Appendix: Limits and scaling of rotor-encoded double-quantum spinning sidebands

A1. Model and pair signal

Take an isolated pair of like spin-½ nuclei with gyromagnetic ratio γₙ at a fixed distance r, in a high field, spinning at the magic angle with angular frequency ω_r = 2π/τ_r. Both spins are on resonance and the pulses are instantaneous. Shielding anisotropy, scalar coupling and relaxation are absent, and the pair axes form an isotropic powder. These premises set the range of validity of all that follows. In angular-frequency units the Hamiltonian is

H = −b P₂(cos ξ) D_z,  b = μ₀γₙ²ħ/(4πr³),  D_j = 3I₁ⱼI₂ⱼ − I₁·I₂,  (1)

where ξ is the angle between pair axis and field and j = x, y, z. The axis has polar angle β and azimuth γ in the rotor frame. The origin of γ is chosen so that cos ξ = [cos β + √2 sin β sin(γ + ω_r t)]/√3, which gives

P₂(cos ξ) = (1/√2) sin 2β sin(γ + ω_r t) − ½ sin²β cos(2γ + 2ω_r t).  (2)

The integral of (2) over the first half of a rotor period is q = √2 sin 2β cos γ/ω_r, and over the second half it is −q.

The back-to-back sequence encloses the first half period between π/2 pulses of phases x and −x, and the second between pulses of phases y and −y. This turns D_z into D_y and then into D_x. The two operators commute, so the propagator of one period is exp[−ibq(D_x − D_y)] for any ratio b/ω_r. Define

T_x = I₁ₓI₂ₓ − I₁ᵧI₂ᵧ,  T_y = I₁ₓI₂ᵧ + I₁ᵧI₂ₓ,  T_z = (I₁z + I₂z)/2,

which act as a spin ½ on the states ↑↑ and ↓↓. Since D_x − D_y = 3T_x, excitation over N periods rotates the initial polarisation T_z about T_x by the angle A cos γ, with

A = a sin 2β,  a = 3√2 Nb/ω_r = 3bNτ_r/(π√2).  (3)

During the evolution time t₁ the state is constant, because D_z commutes with all three components of T, while the rotor advances by θ = ω_r t₁. Reconversion repeats the sequence with its pulse phases shifted by π/2, and so rotates by −A cos(γ + θ). A phase shift φ of the excitation pulses turns the first rotation axis by 2φ. The final polarisation, relative to the initial one, is

cos(A cos γ) cos[A cos(γ + θ)] + sin(A cos γ) sin[A cos(γ + θ)] cos 2φ.  (4)

Half the difference between the results for φ and φ + π/2 selects the second term. Its powder average is S(θ) cos 2φ, with

S(θ) = ⟨sin(A cos γ) sin[A cos(γ + θ)]⟩.

The Jacobi–Anger expansion sin(A cos γ) = 2Σₙ (−1)ⁿ J₂ₙ₊₁(A) cos[(2n + 1)γ], with n ≥ 0, and the average over γ give

S(θ) = Σ_k W_k exp(ikθ),  W_k = ⟨J_k(A)²⟩,  k = ±1, ±3, ±5, …  (5)

Even orders are absent, and S(θ + π) = −S(θ). If the pulse phase is advanced as 2φ = Ωt₁, the lines lie at Ω + kω_r. Since the orders k and −k have equal intensity, formulas for a single W_k are written below for odd k > 0.

A2. Dimensionless groups and powder average

The quantities b, ω_r, t₁ and N form three dimensionless groups: b/ω_r, N and θ. By (3) the first two enter through the single combination a. With the excitation time τ = Nτ_r,

a = τ/τ₀,  τ₀ = π√2/(3b) ∝ r³/γₙ².  (6)

The intensities are even in A, so they depend on β through s = |sin 2β|. Folding β onto the interval from 0 to π/4 gives the weight (sin β + cos β) dβ. The variable v = cos β − sin β is therefore uniformly distributed, and s = 1 − v². Hence

W_k = ∫₀¹ J_k(a(1 − v²))² dv = ∫₀¹ J_k(as)² ds/[2√(1 − s)],  (7)

and the moments of s are mₙ = ⟨sⁿ⟩ = 4ⁿ(n!)²/(2n + 1)!, with m₂ = 8/15.

Define G(x) = ⟨J₀(xs)⟩. Its power series is Σₙ (−1)ⁿ m₂ₙ(x/2)²ⁿ/(n!)², and comparison with the series for a product of two Bessel functions gives

G(x) = (π√2/4) J_{1/4}(x/2) J_{−1/4}(x/2).

Writing the product of sines in S as a difference of cosines and averaging over γ yields

S(θ) = ½[G(2a sin(θ/2)) − G(2a cos(θ/2))],  (8)

where G is continued as an even function. The total double-quantum intensity is

E = Σ_k W_k = S(0) = ½[1 − G(2a)].  (9)

A3. Short excitation

Insert J_k(A)² = (A/2)²ᵏ[1 − A²/(2k + 2) + …]/(k!)² into (7). The ratio of successive even moments is m₂ₖ₊₂/m₂ₖ = 8(2k + 1)(k + 1)/[(4k + 3)(4k + 5)], so

W_k = m₂ₖ (a/2)²ᵏ/(k!)² × [1 − 4(2k + 1)a²/((4k + 3)(4k + 5)) + …].  (10)

The correction is small for a² ≪ 21/4 when k = 1, and for a² ≪ 2k when k is large. Equation (10) thus describes both short excitation and the far tail of any pattern. For the lowest orders,

W₁ = (2a²/15)(1 − 4a²/21 + …),
R = W₃/W₁ = [10a⁴/(7·9·11·13)](1 + 48a²/595 + …).  (11)

Through order a⁴ the spectrum is a doublet at Ω ± ω_r, and E = W₁ + W₋₁. Because a ∝ r⁻³, the sensitivity of the ratio to distance is

d ln R/d ln r = −12(1 + 24a²/595 + …).

At the first maximum of (9), a = 2.36 and E = 0.521. By (7), the ratio R passes ½ at a = 3.59.

A4. Long excitation at fixed order

Hankel's asymptotic form of the two Bessel functions in G gives G(x) = (1 + √2 sin x)/(2x) + O(x⁻²). For a ≫ 1, therefore,

E = ½ − (1 + √2 sin 2a)/(8a) + O(a⁻²).  (12)

For a single line, write (7) as

W_k = (1/2a) ∫₀ᵃ J_k(A)² (1 − A/a)^(−1/2) dA.

For odd k and A ≫ k², Hankel's form is J_k(A)² ≈ [1 − sin(2·A)]/(πA). Split the weight into 1 and the remainder (1 − A/a)^(−1/2) − 1. Three contributions result.

The first comes from the unit weight. For small λ > 0 the Weber–Schafheitlin integral has the expansion

∫₀^∞ J_k(A)² A^(−λ) dA = 1/(πλ) + [ln 2 − ψ(k + ½)]/π + O(λ),

where ψ is the digamma function. Subtracting the tail beyond a, which is 1/(πλ) − (ln a)/π to leading order, leaves [ln 2a − ψ(k + ½)]/π.

The second comes from the remainder, which vanishes at A = 0 and can be combined with the smooth part of Hankel's form. It equals (1/π)∫₀¹ [(1 − s)^(−1/2) − 1] ds/s = (ln 4)/π.

The third comes from the oscillating part near s = 1, where the phase 2a(1 − v²) is stationary in v and gives a Fresnel integral. Together they yield, for a ≫ k²,

W_k ≈ [ln 8a − ψ(k + ½) − √(π/(2a)) sin(2a − π/4)]/(2πa).  (13)

Each line decays as (ln a)/a while the total tends to ½. Since ψ(7/2) − ψ(3/2) = 16/15, the smooth part of the ratio is

R ≈ 1 − (16/15)/[ln 8a − ψ(3/2)].

The r⁻¹² dependence of R at short excitation thus gives way to a logarithmic one.

Compared with the full results (9) and (7), plotted against a, the long-excitation forms (12) for E and (13) for W₁ fail at small a but follow closely from about the first maximum of E, at a = 2.36, onwards. Beyond this maximum the total intensity oscillates near ½, while W₁ falls with a ripple and the higher orders W₃ and W₅ rise in turn to a comparable size.

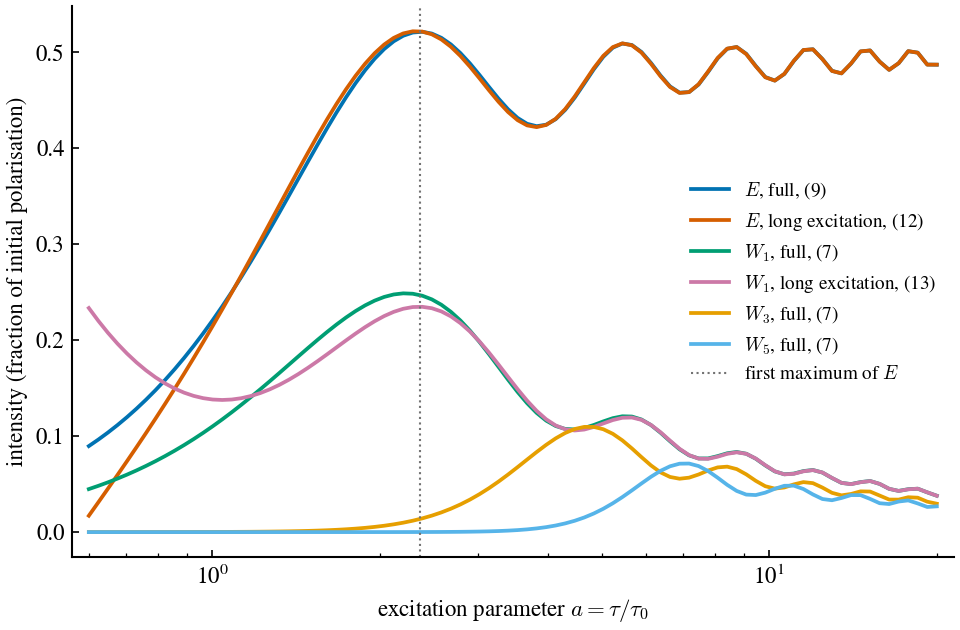

A5. Envelope and edge of the pattern

Let a and k grow together at fixed κ = k/a, with 0 < κ < 1. Debye's asymptotic form makes J_k(A)² exponentially small for A < k. For A > k it gives

J_k(A)² ≈ [1 + sin 2Ψ(A)]/[π√(A² − k²)],  Ψ(A) = √(A² − k²) − k arccos(k/A).

In the smooth part of (7), the substitution s = κ + (1 − κ) cos²x produces the complete elliptic integral K(p) = ∫ (1 − p sin²x)^(−1/2) dx, taken from 0 to π/2. The oscillating part is again a Fresnel integral at s = 1, now with dΨ/dA = √(1 − κ²). The result is

W_k ≈ K(p)/[πa√(1 + κ)] + √(π/(2a)) (1 − κ²)^(−3/4) sin[2Ψ(a) − π/4]/(2πa),  (14)

with p = (1 − κ)/(1 + κ). The product aW_k therefore tends to a function of κ alone, with a ripple of relative order a^(−1/2). For κ ≪ 1, K(p) ≈ ½ ln(8/κ), so the envelope becomes ln(8a/k)/(2πa). This matches the smooth part of (13), because ψ(k + ½) approaches ln k at large k.

As κ → 1 the envelope tends to the finite height 1/(2√2 a), so the limiting pattern ends in a step at k = a. The relative ripple grows as a^(−1/2)(1 − κ)^(−3/4) and reaches order one when a − k is of order a^(1/3). In that zone the Bessel function takes its Airy form,

J_k(A) ≈ (2/a)^(1/3) Ai[(2/a)^(1/3)(k − A)].

Insert this into (7) and use the identity that ∫₀^∞ Ai²(y + w²) dw equals one quarter of the integral of Ai from y∛4 to infinity. Then

W_k ≈ [1/(2√2 a)] ∫_z^∞ Ai(t) dt,  z = 2(k − a)/a^(1/3).  (15)

The integral tends to 1 for z → −∞, which recovers the step height, and equals 1/3 at k = a. The edge has a width of order a^(1/3)/2 in k, so its relative width shrinks as a^(−2/3). Its position k ≈ a retains the r⁻³ dependence on distance.

A6. Evolution time and spectral width

Expanding (8) for small θ gives S = E − Mθ²/2 + …, where

M = Σ_k k²W_k = 2a²/15 − (a/4)G′(2a) = 2a²/15 + (a/4)⟨s J₁(2a·s)⟩.  (16)

The root-mean-square order is σ = √(M/E). For a ≪ 1 the two lowest orders give σ² ≈ 1 + 8R. For a ≫ 1, M ≈ 2a²/15 − (√2/16) cos 2a, and with (12)

σ ≈ (2a/√15)[1 + (1 + √2 sin 2a)/(8a)].  (17)

The leading forms σ = 1 and σ = 2a/√15 cross at a = √15/2, which defines the crossover from a doublet to a many-line pattern.

In the time domain, S ≈ E cos θ below this crossover. For a ≫ 1, S consists of narrow peaks of alternating sign at multiples of π. Near θ = 0, equation (8) reduces to S ≈ ½G(aθ), with a background of order 1/a. The peak falls to half height at aθ = 2.17, the root of G = ½. At whole rotor periods S equals E, so sampling t₁ in steps of τ_r folds all orders into one line.

A7. Spinning frequency

At fixed excitation time τ, equation (6) makes every W_k independent of ω_r, and the line spacing 2ω_r grows in proportion to the spinning frequency.

At fixed N, a varies as 1/ω_r. For fast spinning, ω_r ≫ 3√2 Nb, equation (11) gives

E = (24/5)(Nb/ω_r)² [1 − (24/7)(Nb/ω_r)² + …],

and R falls as ω_r⁻⁴. For slow spinning, ω_r ≪ 3√2 Nb, the edges lie at offsets ±aω_r = ±3√2 Nb from Ω, independent of ω_r. Slower spinning then fills a fixed frequency interval with more lines. Because N ≥ 1, the regime a ≪ 1 requires ω_r ≫ 3√2 b.

A8. Comparison with γ-encoding

Define a γ-encoded sequence as one whose block, started at time t₀, rotates T by the angle a′ sin 2β about a transverse axis of azimuth γ + ω_r t₀. The orientation γ then enters the axis and leaves the angle unchanged. With excitation over whole rotor periods, the excitation axis and the axis of the inverse rotation used for reconversion differ in azimuth by 2φ − θ. The filtered signal corresponding to (4) is

E′ cos[(Ω − ω_r)t₁],  E′ = ⟨sin²(a′s)⟩.

This is a single phase-modulated line for every a′, displaced by one rotor frequency in a direction fixed by the sign of the encoding. The moments mₙ and the Fresnel integral at s = 1 give the two limits

E′ = (8a′²/15)(1 − 16a′²/63 + …) for a′ ≪ 1,
E′ ≈ ½ − ¼√(π/(2a′)) cos(2a′ − π/4) for a′ ≫ 1.

The first maximum is E′ = 0.733, at a′ = 1.89. Both kinds of sequence tend to a total intensity of ½. The γ-encoded one keeps it in one line, whereas back-to-back excitation spreads it over about a lines.

A9. Numbers for a model CF₂ group

Let a ¹⁹F pair obeying the premises of A1 stand for one CF₂ group of a PTFE-like fluorocarbon film on a plasma-etched wafer. The assumed parameters are γₙ/2π = 40 MHz/T and r = 0.22 nm, and all results below belong to this model. They give b/2π = 9.96 kHz and τ₀ = 23.7 μs.

The crossover a = √15/2 falls at τ = 45.8 μs, the first maximum of E at 56.0 μs, and R = ½ at 84.9 μs. In the many-line regime the edge advances by one odd order for every additional 47.3 μs. A single rotor period gives a = 1 at a spinning frequency of 42.2 kHz.

At ω_r/2π = 50 kHz, equations (3), (7), (9) and (16) give the following values, with intensities as fractions of the initial polarisation.

N    a    E    W₁    W₃    W₅    σ
1    0.845    0.166    0.0830    4.97 × 10⁻⁵    3.21 × 10⁻⁹    1.00
2    1.69    0.442    0.218    0.00251    2.79 × 10⁻⁶    1.04
4    3.38    0.442    0.161    0.0590    0.00145    1.82
8    6.76    0.461    0.0906    0.0562    0.0701    3.62
16    13.5    0.478    0.0511    0.0383    0.0357    7.14

The crossover lies between N = 2 and N = 4. For N = 1 the two-term forms (11) give W₁ = 0.0822 and R = 5.98 × 10⁻⁴, against the full values 0.0830 and 5.99 × 10⁻⁴.

For N = 16, equation (12) gives E = 0.478, equation (13) gives W₁ = 0.0511, equation (14) gives W₅ = 0.0360, and equation (17) gives σ = 7.13, to be compared with the last row. The edges of this pattern lie at ±676 kHz from its centre. To leading order in 1/a, the peak of S at t₁ = 0 has a half width at half height of 0.510 μs. Sampling the orders up to |k| = a without folding requires a t₁ increment below π/(aω_r) = 0.740 μs.